# Growth or extinction of an intermediate facet

Three flat facets meet in sequence along the wall of an etched cavity: facet 1, then facet 3, then facet 2. Each recedes at its own rate. The task is to find whether the middle facet lengthens or shrinks, and how fast. At each stop marked **Predict**, write down your answer before reading on.

## 1. Premises and conventions

1. The shape is uniform along one direction, so a planar cross-section describes it. Facets appear there as straight segments, and $L$ is the length of facet 3.
2. Facet $i$ stays flat, keeps its orientation and recedes into the solid at the rate $R_i\ge 0$, measured along its normal. The rates are constant in time.
3. No facet of another orientation appears between the three, and facets 1 and 2 keep nonzero length during the time considered.
4. For the cavity, the unit normal $\mathbf n_i$ points from the liquid into the solid. Near the three facets the liquid fills the region
$$\mathbf n_i\cdot\mathbf x\le h_i,\qquad i=1,2,3 .$$
Here $h_i$ is the signed distance of the line of facet $i$ from a fixed origin.
5. The angle from $\mathbf n_1$ to $\mathbf n_3$ is $a$, and the angle from $\mathbf n_3$ to $\mathbf n_2$ is $b$. Both are counted in the same sense of rotation, with $0<a<\pi$ and $0<b<\pi$.

Premise 5 gives the word "between" its meaning: turning from $\mathbf n_1$ to $\mathbf n_2$ through $a+b$, one passes $\mathbf n_3$.

**Predict.** The length of facet 3 is fixed by its two end points. Which lines must be intersected to find them?

## 2. The two ends of facet 3

One end lies on lines 1 and 3, the other on lines 3 and 2. Let $\mathbf t$ be the unit vector obtained by turning $\mathbf n_3$ through a right angle in the sense that leads from $\mathbf n_3$ to $\mathbf n_2$. Resolving the neighbouring normals along $\mathbf n_3$ and $\mathbf t$ gives
$$\mathbf n_1=\cos a\,\mathbf n_3-\sin a\,\mathbf t,\qquad
\mathbf n_2=\cos b\,\mathbf n_3+\sin b\,\mathbf t .$$
The minus sign appears because $\mathbf n_1$ lies on the other side of $\mathbf n_3$.

Every point on line 3 has the form
$$\mathbf x=h_3\mathbf n_3+s\,\mathbf t,$$
where $s$ measures position along the facet. The liquid must also satisfy the conditions set by facets 1 and 2. Insert $\mathbf x$ into the first:
$$h_3\cos a-s\sin a\le h_1 .$$
Since $\sin a>0$, this is a lower bound on $s$:
$$s\ge s_1=\frac{h_3\cos a-h_1}{\sin a}.$$
The condition from facet 2 reads
$$h_3\cos b+s\sin b\le h_2 ,$$
and since $\sin b>0$ it is an upper bound:
$$s\le s_2=\frac{h_2-h_3\cos b}{\sin b}.$$

**Predict.** What is $L$ in terms of $s_1$ and $s_2$, and with what sign does $h_3$ enter when both angles are acute?

## 3. Length from the three distances

Facet 3 is the part of line 3 that meets both bounds, so $L=s_2-s_1$ whenever this difference is positive. Therefore
$$L=\frac{h_1-h_3\cos a}{\sin a}+\frac{h_2-h_3\cos b}{\sin b}.$$
Collecting the terms in $h_3$ gives
$$L=\frac{h_1}{\sin a}+\frac{h_2}{\sin b}-h_3\left(\cot a+\cot b\right).$$
For acute angles both cotangents are positive, so $h_3$ enters with a minus sign. Moving facet 3 alone deeper into the solid then shortens it, because its neighbours converge in that direction.

The cotangents combine through the addition theorem of the sine:
$$\cot a+\cot b=\frac{\cos a\sin b+\cos b\sin a}{\sin a\sin b}=\frac{\sin(a+b)}{\sin a\sin b}.$$
Hence
$$L=\frac{h_1\sin b+h_2\sin a-h_3\sin(a+b)}{\sin a\sin b}. \tag{1}$$

This is pure geometry; no etch rate has entered yet.

**Predict.** In a cavity, does $h_i$ increase or decrease as facet $i$ is etched?

## 4. The rate in a cavity

The normal $\mathbf n_i$ points into the solid, and the facet moves in that direction. Its distance therefore increases:
$$\frac{dh_i}{dt}=+R_i .$$
The angles are constant by premise 2. Differentiating (1) gives
$$\boxed{\left(\frac{dL}{dt}\right)_{\text{cavity}}=\frac{R_1\sin b+R_2\sin a-R_3\sin(a+b)}{\sin a\,\sin b}} \tag{2}$$

The same rate can be split into one contribution from each end:
$$\left(\frac{dL}{dt}\right)_{\text{cavity}}=\underbrace{\frac{R_1-R_3\cos a}{\sin a}}_{\text{end at facet 1}}+\underbrace{\frac{R_2-R_3\cos b}{\sin b}}_{\text{end at facet 2}} . \tag{3}$$
The first term is $-ds_1/dt$ and the second is $ds_2/dt$. An end moves outward along facet 3 when its neighbour's rate exceeds $R_3$ times the cosine of the angle between the normals. One end may thus advance while the other retreats, and the sum decides the fate of the facet.

**Predict.** Set all three rates equal to $R$. Does the middle facet of the cavity grow, shrink or keep its length?

With equal rates, (3) contains $(1-\cos a)/\sin a=\tan(a/2)$ and the corresponding expression in $b$. Thus
$$\left(\frac{dL}{dt}\right)_{\text{cavity}}=R\left(\tan\frac a2+\tan\frac b2\right).$$
For $R>0$ this is positive, since both half-angles lie between $0$ and $\pi/2$. The facet grows: the cavity expands, and its outline expands with it.

## 5. The critical rate

Suppose first that $a+b<\pi$. Then $\sin(a+b)>0$, and (2) changes sign at
$$R_3^{*}=\frac{R_1\sin b+R_2\sin a}{\sin(a+b)} . \tag{4}$$
In terms of this critical rate,
$$\left(\frac{dL}{dt}\right)_{\text{cavity}}=\frac{\sin(a+b)}{\sin a\,\sin b}\left(R_3^{*}-R_3\right). \tag{5}$$
The prefactor is positive, which gives three cases for a cavity:

- $R_3<R_3^{*}$: facet 3 grows.
- $R_3=R_3^{*}$: facet 3 keeps its length.
- $R_3>R_3^{*}$: facet 3 shrinks.

**Predict.** The critical rate is the speed of something. Imagine facet 3 absent, so that facets 1 and 2 meet directly. What moves at $R_3^{*}$?

Let the corner where lines 1 and 2 meet have velocity $\mathbf V$. It stays on both moving lines, so
$$\mathbf n_1\cdot\mathbf V=R_1,\qquad \mathbf n_2\cdot\mathbf V=R_2 .$$
From the components in Section 2, form the combination
$$\sin b\,\mathbf n_1+\sin a\,\mathbf n_2=(\sin b\cos a+\sin a\cos b)\,\mathbf n_3=\sin(a+b)\,\mathbf n_3 .$$
The parts along $\mathbf t$ cancel. Taking the scalar product with $\mathbf V$ and dividing by $\sin(a+b)$ yields
$$\mathbf n_3\cdot\mathbf V=\frac{R_1\sin b+R_2\sin a}{\sin(a+b)}=R_3^{*}.$$
So $R_3^{*}$ is the speed of the corner of facets 1 and 2, measured along the normal of facet 3. The comparison is a race. If facet 3 moves more slowly than this corner, the corner draws ahead and the facet cutting it off becomes longer. If facet 3 is faster, it catches the corner and vanishes there.

The same test settles whether a facet can develop at a sharp cavity corner. Cut the corner with a very short facet of orientation 3. By (5) this facet grows if $R_3<R_3^{*}$ and shrinks back to the corner if $R_3>R_3^{*}$.

**Predict.** What changes if $a+b\ge\pi$?

Now $\sin(a+b)\le 0$, so the term $-R_3\sin(a+b)$ in (2) is zero or positive. If $R_1$ and $R_2$ are positive, the other two terms in the numerator are positive as well. The facet grows in the cavity for every $R_3\ge 0$. Lines 1 and 2 then have no meeting point ahead of facet 3 at which it could disappear, and no critical rate exists.

## 6. Time of extinction

Let the initial length be $L_0$, and let $a+b<\pi$ with $R_3>R_3^{*}$. The right-hand side of (2) is constant and negative, so the length falls linearly. Setting it to zero gives
$$t_{\mathrm x}=\frac{L_0\sin a\,\sin b}{R_3\sin(a+b)-R_1\sin b-R_2\sin a}. \tag{6}$$
At this instant the three lines pass through one point. Equation (2) describes facet 3 up to $t_{\mathrm x}$; beyond it, the formula would return a negative length, and facets 1 and 2 meet directly instead.

## 7. The convex solid

Now exchange liquid and solid: facet 3 lies on a ridge, with both of its corners protruding into the liquid.

**Predict.** Does the geometry in (1) have to be derived again?

It does not. Let the unit normals now point from the solid into the liquid, with $a$ and $b$ defined as before. The solid fills the region $\mathbf n_i\cdot\mathbf x\le h_i$, and this has the same form as the liquid region of the cavity. Equation (1) therefore holds unchanged.

The motion differs. Etching moves each facet into the solid, which is now opposite to its normal:
$$\frac{dh_i}{dt}=-R_i .$$
Differentiating (1) gives
$$\left(\frac{dL}{dt}\right)_{\text{convex solid}}=-\frac{R_1\sin b+R_2\sin a-R_3\sin(a+b)}{\sin a\,\sin b}. \tag{7}$$
For $a+b<\pi$ the criterion is reversed: on a convex solid the intermediate facet grows if $R_3>R_3^{*}$ and shrinks if $R_3<R_3^{*}$. An orientation that is eliminated from a cavity because it etches too fast is enlarged on a ridge with the same angles and rates.

## 8. Numerical illustration: a GaAs trench

Consider a trench in (001) GaAs exposed to a peroxide–acid etch. GaAs is compiled as zinc blende (Wing 2021). Its lattice is cubic, so the normal of a plane $(hkl)$ is parallel to $[hkl]$. The trench runs along $[1\bar10]$, and one side of its cross-section has this sequence:

| Facet | Orientation | Assumed rate (nm/s) |
|---|---|---:|
| 1, side wall | (111) | 4 |
| 3, intermediate | (113) | 18 |
| 2, floor | (001) | 20 |

The three rates are assumed parameters of a model etch. The indices label the face the solid presents to the liquid; reversing all three normals leaves the angles between them unchanged. The other side of the trench follows by a half turn about $[001]$, a symmetry of zinc blende, and has the same rates.

The intermediate facet starts with a length of 300 nm and the floor with a width of 1000 nm. The side wall starts with nonzero length and ends at a flat mask, which is assumed not to dissolve.

**Angles.** The scalar products of the indices give
$$\cos a=\frac{5}{\sqrt{33}},\qquad \cos b=\frac{3}{\sqrt{11}} .$$
Hence $a=$ 29.50° and $b=$ 25.24°. Their sum, 54.74°, is the angle between (111) and (001), as it must be for a facet lying between them.

**Predict.** The assumed rate of the intermediate facet lies between those of its neighbours. Does that settle whether it survives?

It does not; the comparison must be made with the critical rate. Equation (4) gives $R_3^{*}=$ 14.1 nm/s. The assumed $R_3$ is larger, so the (113) facet shrinks in the trench.

**Rate.** By (3), the end at the side wall contributes −23.7 nm/s and the end at the floor contributes 8.72 nm/s. The floor end lengthens the facet, but the wall end removes more than this. The total is
$$\frac{dL}{dt}=$$
−15.0 nm/s.

**Extinction.** Equation (6) gives $t_{\mathrm x}=$ 20.0 s.

**Do the neighbours last that long?** Premise 3 can be tested by applying (2) to them in turn.

- The floor lies between two (113) facets, each at the angle $b$. Its width $w$ obeys
$$\frac{dw}{dt}=\frac{2(R_3-R_2\cos b)}{\sin b}.$$
At $t_{\mathrm x}$ the width is 991 nm, so the floor is still present.
- The side wall lies between the underside of the mask, with rate zero, and the (113) facet. The angle between the normals of mask and wall is $\pi-a-b$, and that between wall and (113) is $a$. Its length $\ell$ obeys
$$\frac{d\ell}{dt}=\frac{R_3\sin(a+b)-R_1\sin b}{\sin(a+b)\sin a}.$$
This equals 32.3 nm/s, so the wall grows.

Both neighbours survive, and the extinction time stands. In this model the (113) facet disappears after 20.0 s, and the (111) wall then meets the (001) floor directly. On a convex GaAs ridge with the same three orientations and assumed rates, (7) would make the (113) facet grow at 15.0 nm/s.

Trench and ridge respond in opposite ways to the rate of the (113) facet, as the plot of $dL/dt$ against $R_3$ shows for the same angles, with $R_1=$ 4 nm/s and $R_2=$ 20 nm/s held fixed. The two lines cross at $R_3^{*}$, where $dL/dt=0$ in both cases. At the assumed $R_3$, to the right of the crossing, the facet shrinks in the trench and grows on the ridge.

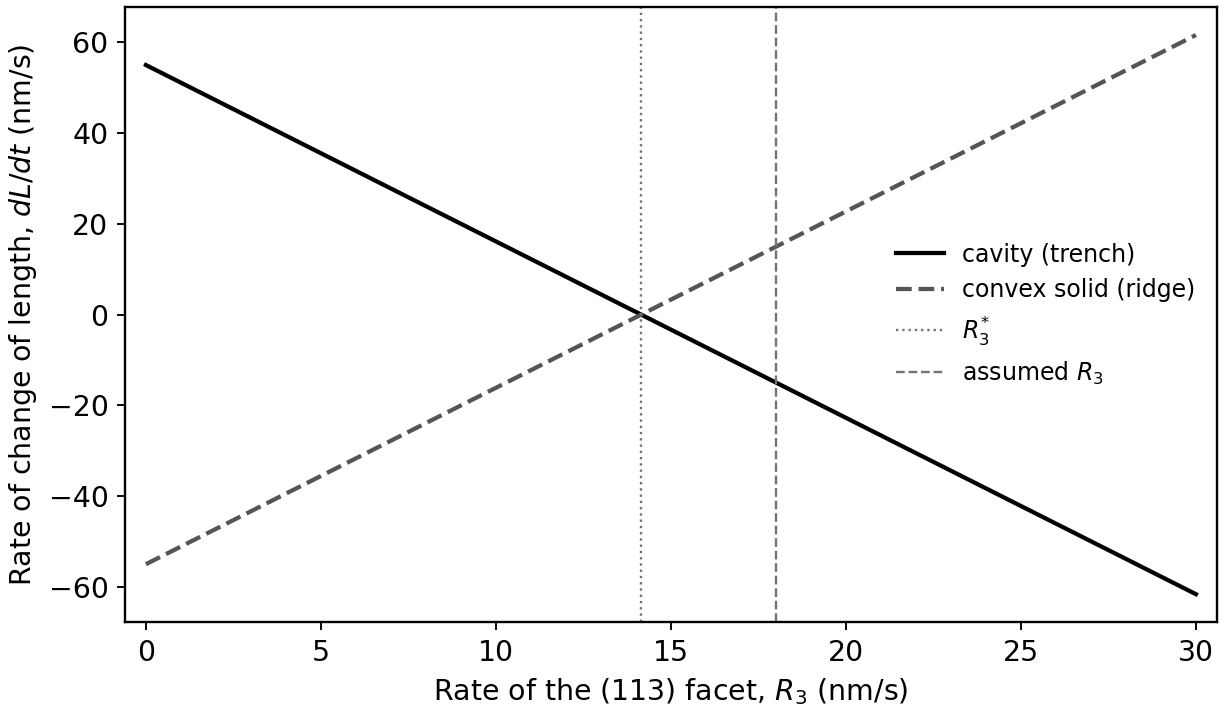

